# Lifetimes from the zeros of S

A particle inside a repulsive delta shell escapes after a while. This exactly solvable model gives $S(E)$ in closed form, and the map of its modulus at complex energy contains the escape time.

## Notes on the lower half

**Bottom edge, Im E = 0.** The colour is the neutral grey of $|S|=1$ along the whole edge. Flux is conserved at real energy, so a resonance here shows only in the phase of $S$, which isn't drawn. To find it in the modulus, go up.

**Centre of the left blue spot.** Here $S$ vanishes. For a real potential, $S(k^*)^*\,S(k)=1$, where $k=\sqrt{E}$ is the wave number. A zero at $E$ on this sheet is therefore a pole at $E^*$ on the second sheet: a decaying state of width $\Gamma=2\,\mathrm{Im}\,E$. The spot's height of about 0.3 Ry gives $\Gamma\approx0.6$ Ry. With $\hbar=48.4$ Ry as (attoseconds), the lifetime is $\hbar/\Gamma\approx80$ as.

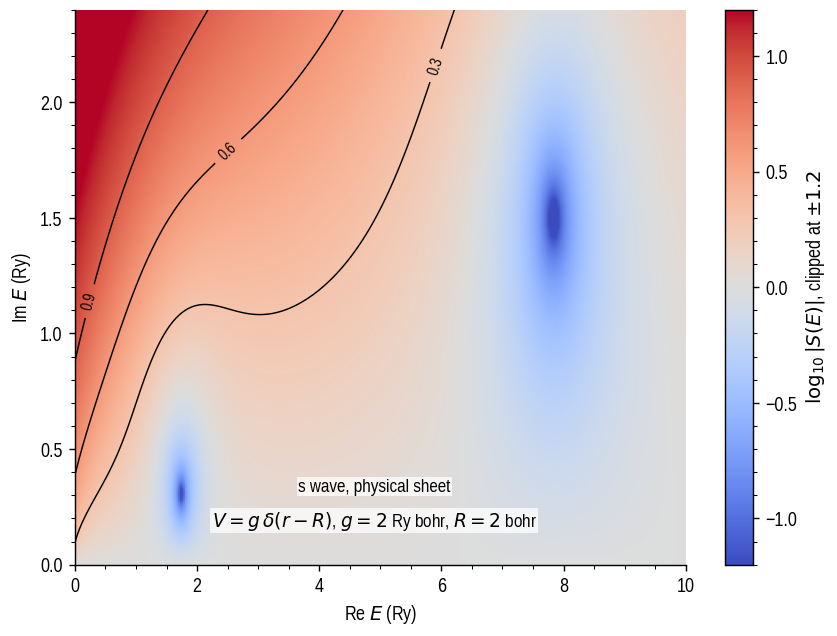

## Notes on the spots and the corner

**Left spot again, now its horizontal position.** Re $E\approx1.7$ Ry means $k\approx1.3$ bohr⁻¹. Picture the particle bouncing between the origin and the shell. In Rydberg units its speed is $2k$ and a round trip is $2R$ long, so it hits the shell $k/R$ times per unit time. For $g=2$ Ry bohr, each hit reflects it with probability $1/(1+k^2)$. The decay rate is then

$$\Gamma\approx\frac{k}{R}\ln(1+k^2)\approx0.65\times\ln 2.7\approx0.65\ \text{Ry},$$

close to twice the spot's height. Horizontal position alone nearly fixes the lifetime.

**Centre of the right blue spot.** Drop a line to the energy axis and take the square root: $k\approx2.8$ bohr⁻¹. Compared with the left spot, the hits come about 2.2 times as often, and the logarithm, the loss per hit, is also about 2.2 times as large. Multiply the left spot's height by the product of these factors, about 4.7, and mark the result on the vertical axis. It falls within about 0.1 Ry of the dark core's centre. Now read the core's actual height, double it, and divide 48.4 by the result: that is the second lifetime in attoseconds. Faster bouncing and a leakier wall shorten it by similar factors.

**Upper left corner, deep red.** This is no third resonance. On this sheet a pole would be a bound state, and a purely repulsive shell has none. The large modulus comes from the factor $e^{-2ikR}$ in the numerator of $S$, whose size $e^{2R\,\mathrm{Im}\,k}$ grows as $k$ moves away from the real axis. Lifetimes are read from the blue cores.